# Appendix A. Adatom capture at the edge of a growth area

A flat strip of non-growth surface occupies $-w/2<x<w/2$ between two growth areas and is long and uniform along its edges. Adspecies adsorb on it at the uniform rate $F$ per area and time; molecules that rebound without adsorbing are not counted in $F$. Each adspecies carries one metal atom, diffuses with diffusivity $D$ and desorbs with probability $dt/\tau$ in a short time $dt$, so $\tau$ is its desorption time.

The premises are:

- The adspecies are dilute and move independently, and none of them nucleates on the strip.
- $D$ and $\tau$ are the same everywhere on the strip.
- The edges absorb perfectly, so the density $n$ per area vanishes at $x=\pm w/2$.

Two abbreviations recur: the diffusion length $L=\sqrt{D\tau}$ and the reduced half-width $u=w/(2L)$. The edge supply $J$ is the number of atoms that one edge receives from the strip per edge length and time. The problems derive

$$J=FL\tanh\frac{w}{2L}$$

and apply it to Co adspecies on SiO$_2$ between Cu lines.

## Problem A.1: The density on the strip

Find the steady density $n(x)$ under constant arrival, and its largest value.

**Solution.** The diffusive flux in the $+x$ direction is $j=-D\,dn/dx$. A slice of width $dx$ gains $F\,dx$ by arrival, loses $(n/\tau)\,dx$ by desorption and loses $(dj/dx)\,dx$ by diffusion, each per edge length and time. In the steady state these terms cancel:

$$D\frac{d^2n}{dx^2}-\frac{n}{\tau}+F=0 .$$

The constant $F\tau$ is a particular solution. The homogeneous equation $n''=n/L^2$ has the solutions $\cosh(x/L)$ and $\sinh(x/L)$, so

$$n=F\tau+A\cosh\frac{x}{L}+B\sinh\frac{x}{L}.$$

Subtracting the two edge conditions gives $2B\sinh u=0$, hence $B=0$. Adding them gives $A=-F\tau/\cosh u$. The density is therefore

$$n(x)=F\tau\left[1-\frac{\cosh(x/L)}{\cosh u}\right].$$

Since $\cosh(x/L)$ is smallest at $x=0$, the density peaks at the centre of the strip:

$$n(0)=F\tau\left(1-\frac{1}{\cosh u}\right).$$

This peak rises with $w$ and tends to $F\tau$, the density at which desorption alone balances arrival.

## Problem A.2: The supply to one edge

Calculate $J$ from the density, and verify that every arriving atom is accounted for.

**Solution.** At the right-hand edge the outward direction is $+x$, so $J$ equals $j$ at $x=w/2$:

$$J=-D\left.\frac{dn}{dx}\right|_{w/2}=\frac{DF\tau}{L}\,\frac{\sinh u}{\cosh u}.$$

With $D\tau=L^2$ this becomes

$$J=FL\tanh\frac{w}{2L}.$$

The density is even in $x$, so the left-hand edge receives the same supply.

The desorption rate per edge length follows by integrating over the strip:

$$\frac1\tau\int_{-w/2}^{w/2}n\,dx=F\left[w-\frac{2L\sinh u}{\cosh u}\right]=Fw-2J .$$

Desorption and the two edge supplies add up to $Fw$, the total arrival per edge length and time.

The ratio $\ell=J/F=L\tanh u$ is a length. An edge receives as many atoms as arrive on a band of width $\ell$, and $\ell$ is called the collection width below.

## Problem A.3: Narrow and wide strips

Find the limits of $J$ for $w\ll L$ and $w\gg L$, with the leading correction to each.

**Solution.** For small $u$, $\tanh u=u-u^3/3+O(u^5)$. Inserting $u=w/(2L)$ gives

$$J=\frac{Fw}{2}\left[1-\frac{w^2}{12L^2}+O\!\left(\frac{w^4}{L^4}\right)\right].$$

In the narrow limit each edge receives half of all arrivals, $Fw/2$.

For wide strips, the identity $\tanh u=1-2e^{-2u}/(1+e^{-2u})$ gives

$$J=FL\left[1-\frac{2e^{-w/L}}{1+e^{-w/L}}\right].$$

The supply tends to $FL$, which no longer depends on $w$, and the leading relative correction is $-2e^{-w/L}$.

For every $u>0$ both $\tanh u<u$ and $\tanh u<1$ hold. Both limiting forms are therefore upper bounds:

$$J<\frac{Fw}{2},\qquad J<FL .$$

The two bounds coincide at $w=2L$. There $u=1$, and the supply is 0.762 times their common value.

Compared with its two upper bounds, the full supply stays close to $Fw/2$ for narrow strips and to $FL$ for wide ones, and it lies furthest below the lower bound where the two cross, at $w=2L$. The figure shows all three in units of $FL$ against $w/L$, so that the curves hold for any fixed $F$ and $L$.

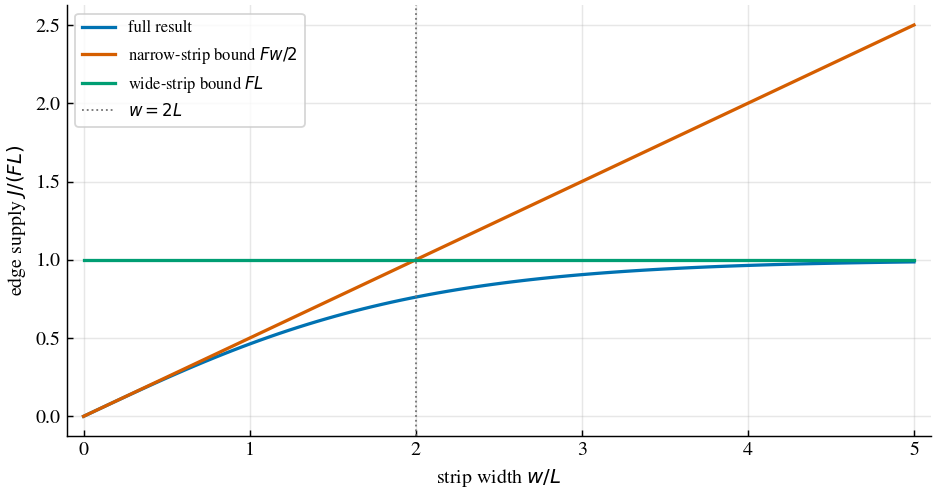

## Problem A.4: The fate of a single adspecies

An adspecies lands at position $x$. Find the probability $p(x)$ that it reaches an edge before it desorbs, and recover $J$ from it. Then find how far from the edge the collected atoms landed when the strip is wide.

**Solution.** In a short time $dt$ the adspecies survives with probability $1-dt/\tau$ and moves by a random step $\xi$ along $x$, with $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=2D\,dt$. From its new position it must still reach an edge, so

$$p(x)=\left(1-\frac{dt}{\tau}\right)\langle p(x+\xi)\rangle .$$

Expansion to first order in $dt$ gives $0=-p/\tau+Dp''$. An adspecies that starts at an edge is captured at once, hence $p(\pm w/2)=1$. The solution is

$$p(x)=\frac{\cosh(x/L)}{\cosh u}.$$

Its average over uniformly distributed landing points is the captured fraction of the arrivals,

$$P=\frac1w\int_{-w/2}^{w/2}p\,dx=\frac{2L}{w}\tanh\frac{w}{2L}=\frac{\tanh u}{u}.$$

The two edges together receive $FwP=2FL\tanh u$, which is $2J$ as in Problem A.2.

Now let the landing point lie at a distance $s$ from one edge, so that $|x|=w/2-s$. For $w\to\infty$ at fixed $s$, the probability tends to

$$p\to e^{-s/L}.$$

Arrival is uniform in $s$, so the landing distances of the collected atoms have the normalized distribution $e^{-s/L}/L$. Their mean is

$$\int_0^\infty s\,\frac{e^{-s/L}}{L}\,ds=L .$$

The diffusion length is thus the mean distance from the edge at which the atoms collected from a wide strip had landed.

## Problem A.5: Supply per deposition cycle

In a cyclic process, adspecies arrive at the rate $F$ during a pulse of duration $t_\mathrm p$ and do not arrive during the purge that follows. Find the number $G$ of atoms that one pulse eventually supplies to each edge, per edge length. Show also that pulsing from an empty strip never raises the density above the steady profile of Problem A.1.

**Solution.** Consider the adspecies of one pulse and let $n(x,t)$ be their density. It obeys

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac n\tau+F\,\theta(t),$$

where $\theta=1$ during the pulse and $\theta=0$ otherwise. The density is zero before the pulse and tends to zero long after it. Integration over all times therefore removes the left-hand side. With $N(x)=\int n\,dt$,

$$0=D\frac{d^2N}{dx^2}-\frac N\tau+Ft_\mathrm p,\qquad N(\pm w/2)=0 .$$

This is the steady problem with $F$ replaced by $Ft_\mathrm p$. The edge supply follows at once:

$$G=Ft_\mathrm p\,L\tanh\frac{w}{2L}.$$

The build-up at the start of the pulse and the decay after its end leave no further trace in $G$.

After a purge of duration $t_\mathrm q$, an adspecies that was on the strip when the pulse ended has escaped desorption with probability $e^{-t_\mathrm q/\tau}$. Capture at the edges removes further adspecies, so the fraction of the dose still on the strip is at most $e^{-t_\mathrm q/\tau}$.

For the density bound, let $n$ now be the total density in any sequence of pulses, and let $m=n_\mathrm{st}-n$ be its distance below the steady profile $n_\mathrm{st}$. Subtracting the two balance equations gives

$$\frac{\partial m}{\partial t}=D\frac{\partial^2 m}{\partial x^2}-\frac m\tau+F(1-\theta).$$

The initial value $m=n_\mathrm{st}$ and the source $F(1-\theta)$ are both non-negative, and $m$ vanishes at the edges. So $m$ is itself the density of a set of diffusing, desorbing particles and cannot become negative. Hence $n\le n_\mathrm{st}$ at all times.

## Problem A.6: Temperature dependence

The adspecies hop on a square lattice of sites with spacing $a$. The total hop rate to the four neighbours is $\nu e^{-E_\mathrm d/k_\mathrm BT}$, and the desorption rate is $\nu e^{-E_\mathrm a/k_\mathrm BT}$ with the same prefactor. Find $L(T)$ and the response of $J$ to temperature at fixed $F$ and $w$.

**Solution.** Half of the hops are along $x$, and each of these contributes $a^2$ to the mean square displacement. In a time $dt$ this gives $\langle\xi^2\rangle=\tfrac12a^2\nu e^{-E_\mathrm d/k_\mathrm BT}dt$. Equating it to $2D\,dt$ yields

$$D=\frac{a^2\nu}{4}e^{-E_\mathrm d/k_\mathrm BT},\qquad \tau=\frac1\nu e^{E_\mathrm a/k_\mathrm BT}.$$

The prefactor $\nu$ cancels in the product $D\tau$:

$$L=\frac a2\exp\frac{E_\mathrm a-E_\mathrm d}{2k_\mathrm BT}.$$

For the response of the supply, differentiate $\ln J=\ln F+\ln L+\ln\tanh(w/2L)$ with respect to $\ln L$:

$$\frac{\partial\ln J}{\partial\ln L}=1-\frac{u}{\sinh u\cosh u}=1-\frac{w/L}{\sinh(w/L)}.$$

Multiplication by $d\ln L/dT$ gives

$$\frac{\partial\ln J}{\partial T}=-\frac{E_\mathrm a-E_\mathrm d}{2k_\mathrm BT^2}\left[1-\frac{w/L}{\sinh(w/L)}\right].$$

The bracket lies between 0 and 1 because $\sinh z>z$ for $z>0$. If $E_\mathrm a>E_\mathrm d$, heating therefore lowers the edge supply. The bracket tends to 0 for narrow strips, whose supply $Fw/2$ does not contain $L$, and to 1 for wide strips, whose supply is proportional to $L$.

## Problem A.7: Co adspecies on SiO$_2$ between Cu lines

A model array consists of parallel Cu lines of width $b=$ 20 nm separated by equal SiO$_2$ strips of width $w$. The temperature is 500 K, each pulse lasts 1 s and each purge lasts 2 s. The Co adspecies are described by assumed parameters:

- site spacing $a=$ 0.3 nm and prefactor $\nu=$ 10¹³ s$^{-1}$
- desorption barrier $E_\mathrm a=$ 1.2 eV and hop barrier $E_\mathrm d=$ 0.8 eV
- adsorbing flux $F=$ 0.1 nm$^{-2}$ s$^{-1}$, taken to be the same on SiO$_2$ and on Cu

The Cu edges are assumed to capture every adspecies that reaches them, and Cu to retain every one that lands on it. Find the edge supply for four strip widths, the resulting excess of Co on the lines, and the strip width up to which the density on SiO$_2$ stays below an assumed nucleation ceiling $n_\mathrm c=$ 0.005 nm$^{-2}$. Then repeat the edge supply at 550 K.

**Solution.** Problem A.6 gives $\tau=$ 0.125 s, $D=$ 1940 nm$^2$ s$^{-1}$ and $L=$ 15.6 nm. The density cannot exceed $F\tau=$ 0.0125 nm$^{-2}$, which corresponds to 0.00112 adspecies per site. At the end of the purge, at most a fraction 1.1 × 10⁻⁷ of a dose is still on the strip.

The formulas of Problems A.1, A.2, A.4 and A.5 then give:

| $w$ (nm) | $\ell=J/F$ (nm) | captured fraction $P$ | $G$ per edge (nm$^{-1}$) | steady $n(0)$ (nm$^{-2}$) |
|---|---|---|---|---|
| 10 | 4.83 | 0.967 | 0.483 | 6.17 × 10⁻⁴ |
| 20 | 8.82 | 0.882 | 0.882 | 0.00219 |
| 40 | 13.3 | 0.667 | 1.33 | 0.00606 |
| 80 | 15.4 | 0.384 | 1.54 | 0.0106 |

The narrowest strip delivers 0.967 of its narrow-strip bound $Fw/2$ to each edge. The widest delivers 0.988 of its wide-strip bound $FL$.

**Excess on the lines.** Per line length and cycle, a line receives $Ft_\mathrm pb$ atoms directly and $2G$ from the strips on its two sides. Its total supply exceeds the direct supply by the factor

$$1+\frac{2G}{Ft_\mathrm pb}=1+\frac{2\ell}{b}.$$

The factor is 1.48 for $w=$ 10 nm and 2.54 for $w=$ 80 nm. Since $\ell<L$, it stays below $1+2L/b=$ 2.56 for any strip width. Lines of equal width thus receive different amounts of Co if their spacings differ.

**Nucleation ceiling.** By Problem A.5 the density during pulsing stays at or below the steady profile, whose peak is $n(0)$. Setting $n(0)=n_\mathrm c$ and solving for the width gives, for $n_\mathrm c<F\tau$,

$$w_\mathrm c=2L\,\operatorname{arcosh}\frac{1}{1-n_\mathrm c/(F\tau)} .$$

The result is $w_\mathrm c=$ 34.3 nm. The peak rises with $w$, so every narrower strip keeps its density below the ceiling throughout the process. The strips of 10 nm and 20 nm meet this condition. For those of 40 nm and 80 nm the steady peak lies above the ceiling, and the bound gives no such guarantee.

**Higher temperature.** At 550 K, with $F$ unchanged, the diffusion length is 10.2 nm. For $w=$ 10 nm the collection width changes from 4.83 nm to 4.63 nm, a decrease of 4.14 %. For $w=$ 80 nm it changes from 15.4 nm to 10.2 nm, a decrease of 33.7 %. The wide strip responds more strongly, in accordance with the bracket in Problem A.6. In this model, heating reduces the Co supplied from SiO$_2$ to the Cu edges, and it also reduces the difference in supply between lines beside narrow strips and lines beside wide ones.